\section*{Potential line-up at a GaP/AlP interface from localised neutral responses}

\subsection*{Problem}

GaP (material $A$) and AlP (material $B$) share the phosphorus sublattice, and Ga and Al have the same valence. Treat the pair as lattice matched, undoped and unrelaxed, with every atom on an ideal zinc-blende site. The starting point is a virtual crystal whose cations are the average of Ga and Al. Replacing one virtual cation by a real cation $X$ changes the total charge density, ions and electrons together, by $\delta\rho_X(\mathbf r)$. This response is taken as linear, neutral, exponentially localised and of the tetrahedral site symmetry $T_d$.

\textbf{Conventions.} SI units are used, $e>0$, and an electron in the potential $\phi$ has the energy $-e\phi$. A bar denotes the average over a primitive cell of volume $\Omega=a^3/4$, which holds one cation. Differences are ``AlP minus GaP''.

\textbf{Model response.} With the normalised Gaussian $g_b(r)=e^{-r^2/b^2}/(\pi^{3/2}b^3)$, let
\begin{equation}
\delta\rho_B(\mathbf r)=q\,e\,\left[g_{b_1}(r)-g_{b_2}(r)\right]+t\,xyz\,e^{-r^2/b_2^2},
\qquad \delta\rho_A=-\delta\rho_B .
\label{model}
\end{equation}
The origin is the substituted site, the axes are the cubic axes, and $t$ is an arbitrary constant.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Origin\\ \hline
common lattice constant $a$ & 0.545 nm & assumed\\
transferred charge number $q$ & 0.2 & assumed\\
inner width $b_1$ & 0.08 nm & assumed\\
outer width $b_2$ & 0.12 nm & assumed\\
bulk valence term $v_B-v_A$ & −0.1 eV & assumed\\
fundamental gap of GaP, 300 K & 2.27 eV & compiled, Wing 2021\\
fundamental gap of AlP, 300 K & 2.49 eV & compiled, Wing 2021
\end{tabular}
\end{center}

Here $v_X$ is the valence-band top of bulk $X$ measured from the mean electrostatic energy $-e\bar\phi_X$.

\begin{enumerate}
\item Derive the line-up $\bar\phi_B-\bar\phi_A$ and evaluate it.
\item Confirm it by summing atomic planes for an abrupt (001) and a graded (110) interface.
\item Insert a thick layer of Ga$_{1-x}$Al$_x$P with $x=0.25$ and find the two partial steps.
\item Show which symmetry removes the second-order terms.
\item Find the band offsets of the model, and the value of $q$ at which the conduction edges align.
\end{enumerate}

\subsection*{Solution 1: from one site to the line-up}

\textbf{Superpose.} In linear response the interface charge is the virtual-crystal charge plus one localised piece per cation site $\mathbf R$:
\begin{equation}
\rho(\mathbf r)=\rho_0(\mathbf r)+\sum_{\mathbf R}\delta\rho_{X(\mathbf R)}(\mathbf r-\mathbf R).
\label{super}
\end{equation}
The periodic part $\rho_0$ gives the same mean potential $\bar\phi_0$ on both sides. The line-up therefore comes from the localised pieces.

\emph{Predict: which is the lowest multipole that a neutral charge of $T_d$ symmetry can have?}

The twofold rotation $(x,y,z)\to(-x,-y,z)$ reverses $x$, $y$, $xz$ and $yz$, so their moments vanish. The other twofold rotations remove the moments of $z$ and $xy$. The threefold rotations permute $x$, $y$ and $z$, which makes the three diagonal moments equal:
\begin{equation}
\int x_i x_j\,\delta\rho_X\,d^3r=\frac{\delta_{ij}}{3}\,M_X,
\qquad M_X=\int r^2\,\delta\rho_X\,d^3r .
\label{moment}
\end{equation}
The traceless quadrupole, built from $3x_ix_j-r^2\delta_{ij}$, is then zero. The octupole, with the angular form $xyz$, is the first multipole that symmetry allows. Hence the potential $\phi_X$ of a single piece falls at least as fast as $r^{-4}$, and its derivative at least as fast as $r^{-5}$.

\textbf{Average over a cell.} Deep in material $X$, one cell receives the potential of all the surrounding pieces. Shifting each piece back to the origin turns the sum of integrals over one cell into a single integral over all space:
\begin{equation}
\bar\phi_X=\bar\phi_0+\frac1\Omega\int\phi_X(\mathbf r)\,d^3r .
\label{cell}
\end{equation}
The integral converges absolutely because $r^{-4}$ is multiplied by $r^2\,dr$. For the same reason, sites farther away than a distance $D$ contribute at most an amount proportional to $1/D$. The other material therefore drops out of $\bar\phi_X$ as the cell moves away from the interface.

\emph{Predict: how can the integral of a potential be replaced by a moment of its charge? Look for a function whose Laplacian is constant.}

That function is $r^2$, since $\nabla^2r^2=6$. Green's identity in a ball of radius $L$ gives
\begin{equation}
\int\left(6\,\phi_X-r^2\,\nabla^2\phi_X\right)d^3r
=\oint\left(2r\,\phi_X-r^2\,\frac{\partial\phi_X}{\partial r}\right)dS .
\label{green}
\end{equation}
The bracket on the right falls at least as fast as $L^{-3}$ and the area grows as $L^2$, so the surface term vanishes for $L\to\infty$. With Poisson's equation $\nabla^2\phi_X=-\delta\rho_X/\varepsilon_0$,
\begin{equation}
\int\phi_X\,d^3r=-\frac{M_X}{6\varepsilon_0}.
\label{single}
\end{equation}
Inserting this in (\ref{cell}) for both materials and subtracting gives
\begin{equation}
\bar\phi_B-\bar\phi_A=-\frac{1}{6\varepsilon_0\Omega}\int r^2\left(\delta\rho_B-\delta\rho_A\right)d^3r .
\label{theorem}
\end{equation}

\emph{Pause: should a dielectric constant of the crystal divide this result?}

No. The density $\delta\rho_X$ is the total change of charge and already contains the screening electrons. Its potential follows from Poisson's equation with $\varepsilon_0$.

\textbf{Evaluate the moment.} A normalised Gaussian has the second moment
\begin{equation}
\int r^2g_b\,d^3r=\frac32\,b^2 .
\label{gauss}
\end{equation}

\emph{Predict: what does the term with $t$ add to $M_B$?}

It adds nothing, because $r^2\,xyz\,e^{-r^2/b_2^2}$ is odd in $x$. Therefore
\begin{equation}
\frac{M_B}{e}=\frac32\,q\left(b_1^2-b_2^2\right)=-0.00240\ \mathrm{nm^2},
\qquad M_A=-M_B .
\label{MB}
\end{equation}
The cell volume is $\Omega=a^3/4=0.0405\ \mathrm{nm^3}$, and $e/\varepsilon_0=18.1\ \mathrm{V\,nm}$. Since $M_B-M_A=2M_B$,
\begin{equation}
\bar\phi_B-\bar\phi_A=-\frac{e}{\varepsilon_0}\,\frac{M_B/e}{3\Omega}
=-\frac{(18.1\ \mathrm{V\,nm})\,(-0.00240\ \mathrm{nm^2})}{3\,(0.0405\ \mathrm{nm^3})}
=0.358\ \mathrm{V}.
\label{value}
\end{equation}
The units reduce to $\mathrm{V\,nm^3/nm^3}=\mathrm V$. The same step in terms of the model parameters is
\begin{equation}
\Delta\phi\equiv\bar\phi_B-\bar\phi_A=\frac{q\,e\,(b_2^2-b_1^2)}{2\varepsilon_0\Omega}.
\label{closed}
\end{equation}
For $q>0$ and $b_2>b_1$ the charge added on an AlP site, averaged over directions, is positive inside and negative outside. The direction-averaged potential inside such a charge is raised, which agrees with the positive sign of the step.

\subsection*{Solution 2: orientation and grading}

Equation (\ref{theorem}) contains $\Omega$ and the two site responses. It contains neither a plane normal nor a composition profile.

\emph{Predict: if the plane spacing changes with orientation, what compensates for it?}

Let $d$ be the spacing of cation planes and $S$ the area per cation within a plane. Each cation occupies the volume $Sd=\Omega$, so a smaller spacing comes with a larger area. The two orientations have
\begin{equation}
(001):\ d=\frac a2,\quad S=\frac{a^2}{2};
\qquad
(110):\ d=\frac{a}{2\sqrt2},\quad S=\frac{a^2}{\sqrt2}.
\label{planes}
\end{equation}

To test the theorem without using the second moment, average the charge of each plane over its area and solve the one-dimensional Poisson equation. Let $s$ be the coordinate along the normal. The term with $t$ drops out of both averages: for (001) it is odd in the in-plane coordinate $x$, and for (110) it is odd in the in-plane coordinate $z$. A Gaussian leaves the profile $e^{-s^2/b^2}/(\sqrt\pi\,b)$, which is the second derivative of
\begin{equation}
G_b(s)=\frac s2\,\mathrm{erf}\!\left(\frac sb\right)+\frac{b}{2\sqrt\pi}\,e^{-s^2/b^2}.
\label{G}
\end{equation}
A full plane of $B$ responses at $s=0$ thus has the potential
\begin{equation}
\phi_{\rm pl}(s)=-\frac{q\,e}{\varepsilon_0S}\left[G_{b_1}(s)-G_{b_2}(s)\right],
\label{plane}
\end{equation}
which tends to zero on both sides, because both functions $G_b$ approach $|s|/2$.

Now let plane $n$, at $s=nd$, have the aluminium fraction $x_n$.

\emph{Predict: by what factor must $\phi_{\rm pl}$ be multiplied for this plane?}

The mean response is $x_n\delta\rho_B+(1-x_n)\delta\rho_A=(2x_n-1)\,\delta\rho_B$, so the factor is $2x_n-1$ and
\begin{equation}
\phi(s)=\bar\phi_0+\sum_n(2x_n-1)\,\phi_{\rm pl}(s-nd).
\label{stack}
\end{equation}
Here the virtual-crystal potential has been replaced by its mean. Take these two profiles:
\begin{itemize}
\item abrupt (001): $x_n=0$ for $n\le0$ and $x_n=1$ for $n\ge1$;
\item graded (110): $x_n=(1+\tanh n)/2$.
\end{itemize}
Sum the planes from $n=-14$ to $n=14$, average $\phi$ over one spacing centred on plane $8$, and subtract the corresponding average centred on plane $-8$. The results are
\begin{equation}
\Delta\phi_{001}=0.358\ \mathrm V,
\qquad
\Delta\phi_{110}=0.358\ \mathrm V .
\label{sums}
\end{equation}
Both agree with (\ref{value}). The grading changes the course of the potential near the interface and leaves the difference between the two plateaus as it was.

The abrupt (001) and the graded (110) interface join the same two plateaus, at $-\Delta\phi/2$ in GaP and $+\Delta\phi/2$ in AlP, but the graded one takes a longer distance to do so. The curves show $\phi-\bar\phi_0$ averaged over one plane spacing centred on $s$, with $a=0.545$ nm, $q=0.2$, $b_1=0.08$ nm and $b_2=0.12$ nm held fixed.

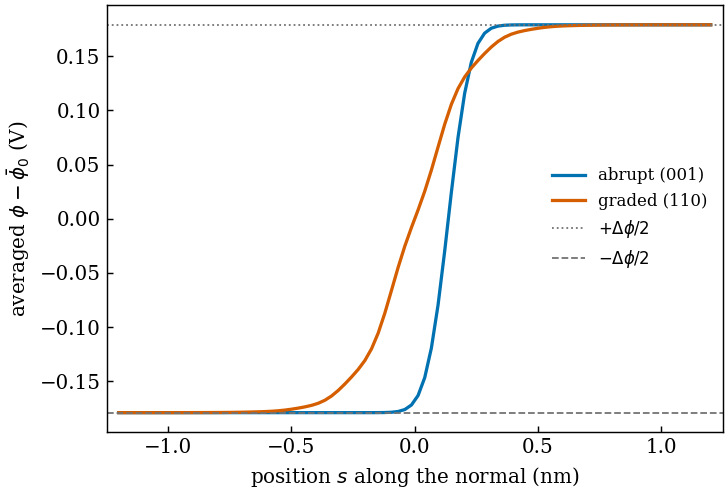

\subsection*{Solution 3: an intermediate layer}

Let $C$ be the alloy Ga$_{1-x}$Al$_x$P, described from the same virtual crystal. Its mean site response has the moment $M_C=(1-x)M_A+xM_B$.

\emph{Predict the step from GaP to $C$ before reading on.}

Linearity of (\ref{cell}) and (\ref{single}) in the response gives
\begin{equation}
\bar\phi_C-\bar\phi_A=-\frac{M_C-M_A}{6\varepsilon_0\Omega}=x\,\Delta\phi=0.0894\ \mathrm V,
\label{AC}
\end{equation}
\begin{equation}
\bar\phi_B-\bar\phi_C=-\frac{M_B-M_C}{6\varepsilon_0\Omega}=(1-x)\,\Delta\phi=0.268\ \mathrm V .
\label{CB}
\end{equation}
The moment $M_C$ cancels in the sum, which is again $\Delta\phi$. This is transitivity. The cancellation holds for any third isovalent, lattice-matched material $C$ whose response is linear about the same reference crystal, because each material then enters through its own moment. The common reference is a premise of this step: if each pair had its own virtual crystal, the two values of $M_C$ could differ.

\subsection*{Solution 4: why the midpoint is a good reference}

Let $w$ be the perturbation that turns a virtual cation into Al. Since the virtual cation is the average, $-w$ turns it into Ga. Scale both by a number $\lambda$: cations on the left carry $-\lambda w$ and cations on the right carry $+\lambda w$. Let $D(\lambda)$ be the full potential step, right minus left, with the nonlinear response included. The physical interface has $\lambda=1$. Assume that the ground state is unique, that the crystal stays insulating without a macroscopic field, and that $D$ has a power series in $\lambda$.

\emph{Predict: what does $\lambda\to-\lambda$ do to the interface?}

It exchanges the two materials. For an abrupt (001) interface there is a second way to exchange them. Apply the fourfold rotoinversion about a cation, followed by a lattice translation:
\begin{equation}
(x,y,z)\to(y,-x,-z)+\frac a2\,(1,0,1).
\label{S4}
\end{equation}
This operation maps the virtual crystal onto itself. It sends the cation plane $z=na/2$ to $z=(1-n)a/2$, so the planes $n\le0$ and $n\ge1$ change places. The interface with $-\lambda$ is thus the interface with $\lambda$ turned back to front, and its step has the opposite sign:
\begin{equation}
D(-\lambda)=-D(\lambda)
\quad\Rightarrow\quad
D(\lambda)=c_1\lambda+c_3\lambda^3+\dots
\label{odd}
\end{equation}
The second-order term vanishes, and $c_1$ is the line-up (\ref{theorem}). For an abrupt (110) interface the rotation $(x,y,z)\to(-x,-y,z)$ with the same translation does the same work.

\emph{Pause: does the argument survive if pure GaP is the reference?}

It does not. The left side would then carry no perturbation and the right side $2w$. Reversing the sign of the perturbation would no longer exchange the two materials.

\subsection*{Solution 5: band edges}

The valence edge of each material is $E_{v,X}=v_X-e\bar\phi_X$.

\emph{Predict: does a positive $\Delta\phi$ raise or lower the electron levels of AlP?}

It lowers them, because the electron charge is negative. The valence offset is
\begin{equation}
\Delta E_v=(v_B-v_A)-e\,\Delta\phi
=-0.1\ \mathrm{eV}-0.358\ \mathrm{eV}=-0.458\ \mathrm{eV}.
\label{Ev}
\end{equation}
Adding the difference of the compiled gaps gives the offset of the lowest conduction edges:
\begin{equation}
\Delta E_c=\Delta E_v+E_{g,B}-E_{g,A}
=-0.458\ \mathrm{eV}+(2.49-2.27)\ \mathrm{eV}=-0.238\ \mathrm{eV}.
\label{Ec}
\end{equation}
Both edges of AlP lie below those of GaP, while the conduction edge of AlP stays above the valence edge of GaP. The alignment of the model is staggered: the lowest conduction edge is in AlP and the highest valence edge is in GaP. These offsets rest on the assumed response and the assumed bulk term, and so belong to the model.

\textbf{Where the alignment changes.} Suppose $q$ is varied at fixed widths, gaps and bulk term.

\emph{Predict: must $q$ rise or fall to bring the conduction edges level?}

It must fall, since $\Delta E_c$ is negative and a smaller $q$ lowers the AlP levels by less. Setting $\Delta E_c=0$ and using (\ref{closed}) gives
\begin{equation}
q^*=\frac{2\varepsilon_0\Omega\left[(v_B-v_A)+E_{g,B}-E_{g,A}\right]}{e^2\,(b_2^2-b_1^2)}=0.0671.
\label{qstar}
\end{equation}
The bracket is an energy, $\varepsilon_0\Omega$ has the unit $\mathrm{C\,m^2/V}$, and $e^2b^2$ has the unit $\mathrm{C^2\,m^2}$. The quotient is a pure number, as it must be. For $0\le q<q^*$ the conduction edge of AlP lies above that of GaP and its valence edge lies below, so the gap of GaP is nested inside the gap of AlP. Above $q^*$ the conduction edge of AlP is the lower one, and the assumed $q=0.2$ lies in that range.